\section*{Fastest growth of a grey tin front}

\subsection*{The problem and a wrong attempt}

\textbf{Lecturer.} Your attempt is wrong: it finds the temperature at which the wait for a nucleus is shortest and reports it as the temperature at which a front grows fastest. To locate the faulty line we first fix the problem. A piece of white tin is seeded with grey tin, so that a planar front between the two phases exists from the start. The piece, front included, is held at constant pressure and at a uniform absolute temperature $T$. The speed $v$ of the front counts as positive when the grey phase advances, and we want the temperature $T_{\max}$ at which $v$ is largest.

\textbf{Student.} In our model grey tin is the stable phase below an equilibrium temperature $T_0$, and white tin is the stable phase above it. I take the molar enthalpy and entropy differences $\Delta H>0$ and $\Delta S$, both counted as white minus grey, to be independent of temperature, and I leave out elastic energy. Equilibrium at $T_0$ requires $\Delta S=\Delta H/T_0$, so the Gibbs energy released per mole transformed is
\begin{equation}
\Delta G=\Delta H-T\Delta S=\Delta H\,u,\qquad u=\frac{T_0-T}{T_0}.
\label{eq:drive}
\end{equation}
Below $T_0$ the reduced undercooling $u$ lies between 0 and 1. An atom passing from white to grey crosses a barrier of constant molar height $Q$, given as $25$~kJ/mol. The other parameters are assumed: $T_0=286$~K, $\Delta H=2$~kJ/mol, a molar volume $V_m=20$~cm$^3$/mol for the grey phase, and an isotropic white--grey interface energy $\gamma=0.02$~J/m$^2$.

\textbf{Lecturer.} The numbers that follow therefore belong to this model. Write $R$ for the gas constant and $k_B$ for Boltzmann's constant, and abbreviate
\begin{equation}
q=\frac{Q}{RT_0}=10.5.
\label{eq:q}
\end{equation}
Now give the wrong attempt line by line.

\textbf{Student.} I treat the seed as a substrate that helps nucleation. In classical nucleation theory a spherical cap with radius of curvature $r$ and contact angle $\theta$ costs the work
\begin{equation}
W(r)=f\left(4\pi r^2\gamma-\frac{4\pi r^3}{3}\frac{\Delta G}{V_m}\right),\qquad
f=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.
\label{eq:cap}
\end{equation}
For the shape factor I assume $f=0.1$. The derivative of $W$ vanishes at $r^*=2\gamma V_m/\Delta G$, where $W$ reaches its maximum,
\begin{equation}
W^*=\frac{16\pi f\gamma^3V_m^2}{3\,\Delta H^2u^2}.
\label{eq:barrier}
\end{equation}
A nucleus must surmount $W^*$, and its atoms must cross the barrier $Q$. With a prefactor $\tau_0$ taken as independent of temperature, the mean wait for a nucleus is
\begin{equation}
\tau=\tau_0\exp\left(\frac{Q}{RT}+\frac{W^*}{k_BT}\right).
\label{eq:wait}
\end{equation}
A short wait means a fast transformation, so I let the front advance by some fixed length $\ell$ in each waiting time:
\begin{equation}
v=\frac{\ell}{\tau}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The largest speed then comes with the smallest $\tau$. Putting $T=T_0(1-u)$ gives
\begin{equation}
\ln\frac{\tau}{\tau_0}=\frac{q+b/u^2}{1-u},\qquad
b=\frac{16\pi f\gamma^3V_m^2}{3\,\Delta H^2k_BT_0}=0.339,
\label{eq:logwait}
\end{equation}
and differentiation gives
\begin{equation}
\frac{d\ln\tau}{du}=\frac{P(u)}{u^3(1-u)^2},\qquad P(u)=qu^3+3bu-2b.
\label{eq:cubic}
\end{equation}
The cubic $P$ increases with $u$, is negative at $u=0$ and is positive at $u=2/3$. It therefore has one root $u_n$ in that interval, and $\tau$ has its minimum there. The root is $u_n=0.322$, and with $T_n=T_0(1-u_n)$ my answer is
\begin{equation}
T_{\max}=T_n=193.9\ \mathrm{K}\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}

\subsection*{The symptom}

\textbf{Student.} My rate tends to zero near $T_0$, where the barrier $W^*$ diverges, and it tends to zero at low temperature, where the atoms stop crossing. It has a single peak in between. What in that behaviour gives the error away?

\textbf{Lecturer.} The peak moves with the quality of the seed. Keep everything else and assume other shape factors in turn. With $f=1$ your cubic gives $137.0$~K, with $f=0.01$ it gives $237.7$~K, and with $f=0.0001$ it gives $274.8$~K. Yet $f$ describes the contact between a cap and a substrate. A front that has white tin on one side and grey tin on the other has no such contact, so its speed cannot contain $f$.

\textbf{Student.} The seed is one particular substrate, though. Its own value of $f$ would remove the ambiguity.

\textbf{Lecturer.} Then calculate that value. Young's relation for the cap reads
\begin{equation}
\gamma_{sw}=\gamma_{sg}+\gamma\cos\theta,
\label{eq:young}
\end{equation}
where $\gamma_{sw}$ and $\gamma_{sg}$ are the energies of the substrate against white and grey tin. Our substrate is grey tin, so $\gamma_{sw}=\gamma$. New grey tin that continues the lattice of the seed makes no interface with it, so $\gamma_{sg}=0$. Hence $\cos\theta=1$ and $f=0$. Now follow your root as $f$, and with it $b$, goes to zero. From $P(u_n)=0$,
\begin{equation}
u_n^3=\frac{b\,(2-3u_n)}{q}<\frac{2b}{q},
\label{eq:limit}
\end{equation}
so $u_n\to0$ and $T_n\to T_0$. For the very seed we have, your method puts the fastest growth at the equilibrium temperature. There the two phases have the same molar Gibbs energy, crossings in the two directions cancel by detailed balance, and a planar front stands still. That is the symptom: the predicted fastest front is a front at rest.

\textbf{Student.} The limit could be at fault. I can set $f=0$ before I differentiate.

\textbf{Lecturer.} Then \eqref{eq:wait} and \eqref{eq:wrong} give $v=(\ell/\tau_0)\exp(-Q/RT)$. This rises with temperature all the way to $T_0$ and tends to $(\ell/\tau_0)e^{-q}$, which is not zero. The front would keep a finite speed as its driving force vanished, against detailed balance again. Either order of the two operations ends in a contradiction.

\subsection*{The faulty line}

\textbf{Student.} But the barrier follows from \eqref{eq:cap}, and the cubic follows from \eqref{eq:wait}. Neither step contains an algebraic error.

\textbf{Lecturer.} Both are correct statements about $\tau$, and $T_n$ is the temperature of the shortest wait for a nucleus on a substrate with shape factor $f$. The faulty line is \eqref{eq:wrong}. The time $\tau$ is the wait for an event that creates a front where there was none. The speed $v$ describes a front that already exists. Equation \eqref{eq:wrong} identifies the two without a physical step between them, and \eqref{eq:wronganswer} inherits the fault.

\textbf{Student.} Still, $\ell/\tau$ has the dimension of a speed, and both processes move atoms over the same barrier $Q$.

\textbf{Lecturer.} They share that factor and differ in the other one. A cap creates interface as it grows, and the competition between the $r^2$ and $r^3$ terms of \eqref{eq:cap} produces $W^*$. When a planar front of area $A$ advances by $dx$, its area stays the same, and the Gibbs energy of the piece changes by
\begin{equation}
dG=-\frac{\Delta G}{V_m}\,A\,dx.
\label{eq:planar}
\end{equation}
Below $T_0$ this is negative for every forward step. It contains no $\gamma$ and has no maximum to be climbed, so the factor $\exp(-W^*/k_BT)$ has no place in the speed. There is a second difference. Independent nucleation sites add their rates, so doubling their number halves $\tau$, while the crossings at a given patch of front are unchanged.

\textbf{Student.} Equation \eqref{eq:planar} treats the front as continuous. If each new atomic layer had to start from an island, the edge of that island would bring a barrier back.

\textbf{Lecturer.} That case has to be excluded by a premise. We take a fixed fraction $p$ of the sites on the front to exchange atoms one at a time, with no island needed. We also take these exchanges to set the speed, the released heat being removed so that the front stays at $T$. This is what interface-controlled growth means in the derivation that follows.

\subsection*{The mended derivation}

\textbf{Student.} Then I count crossings. Let $\nu$ be the attempt frequency, the same in both directions, and $a$ the thickness of one layer, both independent of temperature. An atom on the white side sees the barrier $Q$. An atom on the grey side lies lower by $\Delta G$ and sees $Q+\Delta G$. With $v_0=pa\nu$, the difference of the two rates gives
\begin{equation}
v=v_0\left[e^{-Q/RT}-e^{-(Q+\Delta G)/RT}\right]
=v_0\,e^{-Q/RT}\left(1-e^{-z}\right),
\label{eq:full}
\end{equation}
where, by \eqref{eq:drive},
\begin{equation}
z=\frac{\Delta G}{RT}=\frac{\Delta H}{R}\left(\frac1T-\frac1{T_0}\right).
\label{eq:z}
\end{equation}
This speed vanishes at $T_0$ and is negative above it, where white tin advances. It also contains neither $f$ nor $\gamma$.

\textbf{Lecturer.} So the symptom is gone. Now keep the first order in $z$, replacing $1-e^{-z}$ by $z$. The result is the linear growth law
\begin{equation}
v=v_0\,\frac{\Delta H}{R}\,e^{-Q/RT}\left(\frac1T-\frac1{T_0}\right).
\label{eq:linear}
\end{equation}
Both temperature-dependent factors are functions of $1/T$, so introduce
\begin{equation}
y=\frac{Q}{R}\left(\frac1T-\frac1{T_0}\right),\qquad
T=\frac{T_0}{1+y/q},\qquad
\varepsilon=\frac{\Delta H}{Q}.
\label{eq:y}
\end{equation}
The variable $y$ rises monotonically from zero as the piece is cooled from $T_0$. Since $Q/RT=q+y$ and $z=\varepsilon y$, the law becomes
\begin{equation}
v=v_0\,\varepsilon\,e^{-q}\,y\,e^{-y},\qquad
\frac{dv}{dy}=v_0\,\varepsilon\,e^{-q}\,(1-y)\,e^{-y}.
\label{eq:scaled}
\end{equation}
The derivative is positive for $y<1$ and negative for $y>1$. The speed therefore has a single maximum, at $y=1$, which means
\begin{equation}
\boxed{\frac{1}{T_{\max}}=\frac{1}{T_0}+\frac{R}{Q}}
\label{eq:result}
\end{equation}
with no approximation beyond those in \eqref{eq:linear}.

\textbf{Student.} Solving for the temperature and the undercooling, I get
\begin{equation}
T_{\max}=\frac{q}{q+1}\,T_0,\qquad u_{\max}=\frac{1}{q+1}.
\label{eq:umax}
\end{equation}
In our model $T_{\max}=261.2$~K, which is $24.8$~K below $T_0$. But $\Delta H$ has dropped out, although it supplies the driving force. Should a stronger drive not move the peak?

\textbf{Lecturer.} In \eqref{eq:linear} $\Delta H$ multiplies the speed by the same factor at every temperature, so it sets the height of the peak and leaves its position alone. The position comes from the balance in $d\ln v/dy=1/y-1$. The first term is the relative gain in $z=\Delta G/RT$ on cooling, the second is the relative loss in the crossing factor $e^{-Q/RT}$, and neither contains $\Delta H$. A larger $Q$ makes the loss per kelvin steeper, and by \eqref{eq:umax} it moves the peak towards $T_0$.

\textbf{Student.} Then the cancellation rests on the linearisation, and I have no reason yet to trust that step more than my own.

\textbf{Lecturer.} We can find its effect by maximising \eqref{eq:full} as it stands. In the same variables the speed is $v_0e^{-q}e^{-y}(1-e^{-\varepsilon y})$, and
\begin{equation}
\frac{d}{dy}\left[e^{-y}\left(1-e^{-\varepsilon y}\right)\right]
=e^{-y}\left[(1+\varepsilon)\,e^{-\varepsilon y}-1\right].
\label{eq:fullslope}
\end{equation}
The bracket on the right changes sign once, from positive to negative, at $y=\ln(1+\varepsilon)/\varepsilon$. The peak of the two-rate law therefore lies at
\begin{equation}
\frac{1}{T_{\mathrm{full}}}=\frac{1}{T_0}+\frac{R}{\Delta H}\ln\left(1+\frac{\Delta H}{Q}\right),
\label{eq:fullpeak}
\end{equation}
which tends to \eqref{eq:result} as $\varepsilon\to0$. Here $\varepsilon=0.080$ and $T_{\mathrm{full}}=262.0$~K. The linearisation shifts the peak by $0.86$~K, less than a fiftieth of the distance between $T_n$ and $T_{\max}$.

\textbf{Student.} The driving force \eqref{eq:drive} is proportional to $T_0-T$. Why may I not write that difference in place of $1/T-1/T_0$?

\textbf{Lecturer.} The rates depend on $\Delta G/RT$, and $T_0-T=TT_0(1/T-1/T_0)$. Your replacement multiplies the speed by a factor proportional to $T$, so it amounts to a different premise, $v_0\propto T$. The derivative of $(T_0-T)e^{-Q/RT}$ vanishes where $RT^2=Q(T_0-T)$, and the positive root of that equation is $263.0$~K. A constant $v_0$ is thus one of the conditions of \eqref{eq:result}.

\subsection*{The size of the error}

\textbf{Student.} My answer was $193.9$~K and the mended one is $261.2$~K, so I was $67.3$~K too cold. I overstated the undercooling by a factor of $3.7$. If the peak is broad, however, the speed at my temperature could still be close to the largest one.

\textbf{Lecturer.} Divide \eqref{eq:scaled} by its value at $y=1$:
\begin{equation}
\frac{v}{v_{\max}}=y\,e^{1-y}.
\label{eq:shape}
\end{equation}
This ratio equals $1/2$ at $y=0.232$ and at $y=2.68$. By \eqref{eq:y}, the front keeps at least half its largest speed between $227.9$~K and $279.8$~K, and your temperature lies below that interval. It corresponds to $y_n=qu_n/(1-u_n)=4.99$, where the speed is $9.2$\,\% of the maximum. The two-rate law \eqref{eq:full}, referred to its own peak, gives $7.9$\,\%.

A seeded front crosses a joint of thickness $L$ in the time $L/v$. On the linear law, a model joint stored at $T_n$ therefore takes $10.9$ times as long to transform as one stored at $T_{\max}$, whatever the values of $L$ and $v_0$. A storage test at your temperature, read as the worst case, would overstate the shortest transformation time by that factor.

Your rate $\ell/\tau$ peaks at $T_n$, far down the cold side of the growth curve, while the linear law \eqref{eq:linear} and the two-rate law \eqref{eq:full} stay close together and peak less than a kelvin apart. The figure shows all three against temperature, each divided by its own maximum, for $Q=25$~kJ/mol, $T_0=286$~K and $\Delta H=2$~kJ/mol, with $f=0.1$ in your rate.

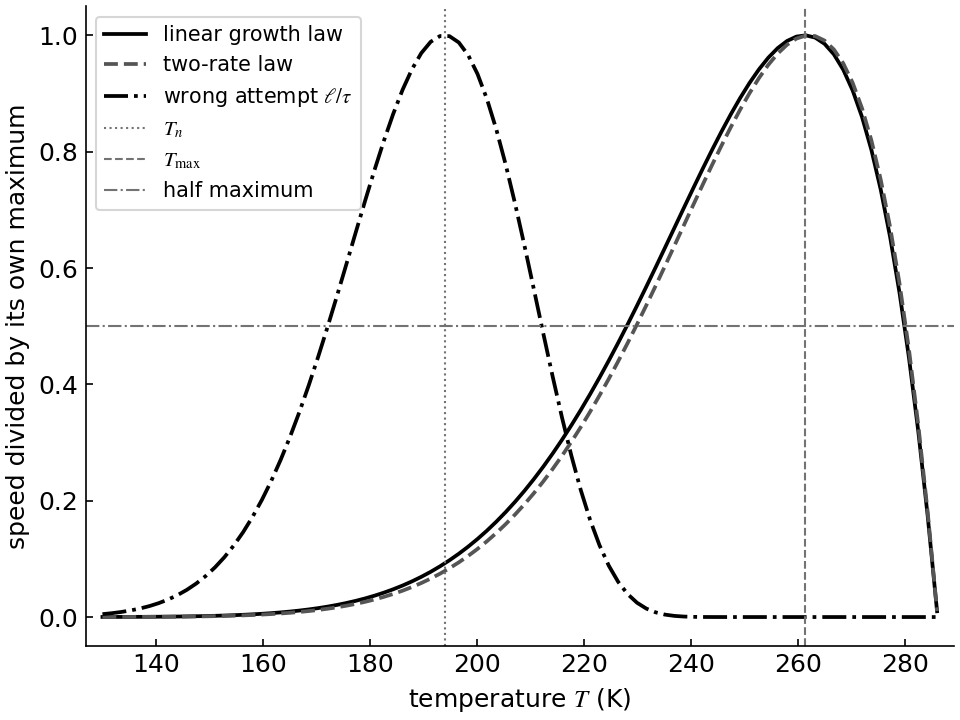

\textbf{Student.} The slope gives a further check, since it must vanish at a peak. From \eqref{eq:linear},
\begin{equation}
\frac{d\ln v}{dT}=\frac{Q}{RT^2}\left(1-\frac1y\right).
\label{eq:slope}
\end{equation}
At $T_n$ this is $6.4$\,\% per kelvin, so warming the piece speeds the front up. But the size of my error depends on the shape factor I assumed. Could another $f$ not make the two temperatures agree?

\textbf{Lecturer.} One value does. Insert $u_{\max}$ into the cubic:
\begin{equation}
P(u_{\max})=\frac{q}{(q+1)^3}-b\,\frac{2q-1}{q+1}.
\label{eq:compare}
\end{equation}
For $q>1/2$, as here, this vanishes at
\begin{equation}
b_c=\frac{q}{(q+1)^2(2q-1)},
\label{eq:bc}
\end{equation}
which in our model corresponds to a shape factor of $0.117$\,\%. For $b>b_c$ we have $P(u_{\max})<0$, and because $P$ increases, $u_n>u_{\max}$: your answer is too cold. For $b<b_c$ it is too warm. The table shows both cases for five assumed shape factors, with the speed taken from \eqref{eq:shape}.

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ & $T_n$ (K) & $T_n-T_{\max}$ (K) & $v(T_n)/v_{\max}$ (\%)\\
\hline
$1$ & $137.0$ & $-124.1$ & $0.0339$\\
$0.1$ & $193.9$ & $-67.3$ & $9.21$\\
$0.01$ & $237.7$ & $-23.5$ & $68.5$\\
$0.001$ & $262.3$ & $1.2$ & $99.9$\\
$0.0001$ & $274.8$ & $13.6$ & $76.1$\\
\hline
\end{tabular}
\end{center}

The near agreement in the fourth row does not rescue the method, because changing $f$ moves $T_n$ and leaves $T_{\max}$ where it was. In the limit $f\to0$ that belongs to a grey seed, your answer is $24.8$~K too warm and the speed at your temperature is zero.

\textbf{Student.} Without a seed the wait must matter, though. Which of the two temperatures gives the quickest transformation then?

\textbf{Lecturer.} Suppose that a single nucleus forms on a foreign substrate with $f>0$, and that its front then crosses the length $L$ at the speed \eqref{eq:linear}. The mean total time is
\begin{equation}
t=\tau+\frac{L}{v}.
\label{eq:total}
\end{equation}
Between $T_0$ and the higher of $T_n$ and $T_{\max}$, both terms fall on cooling. Below the lower of the two, both terms rise on cooling. The minimum of $t$ therefore lies between $T_n$ and $T_{\max}$. Seeding supplies the front at the start and removes the first term, which leaves the minimum at $T_{\max}$.

\textbf{Student.} So the result \eqref{eq:result} holds for an existing planar front at uniform temperature, without elastic energy, that advances by single-atom exchanges at a rate linear in $\Delta G/RT$, with $v_0$, $Q$, $\Delta H$ and $\Delta S$ constant. Under those premises the peak is fixed by $T_0$ and $Q$, and for $Q=25$~kJ/mol and the assumed $T_0=286$~K the seeded front is fastest at $261.2$~K.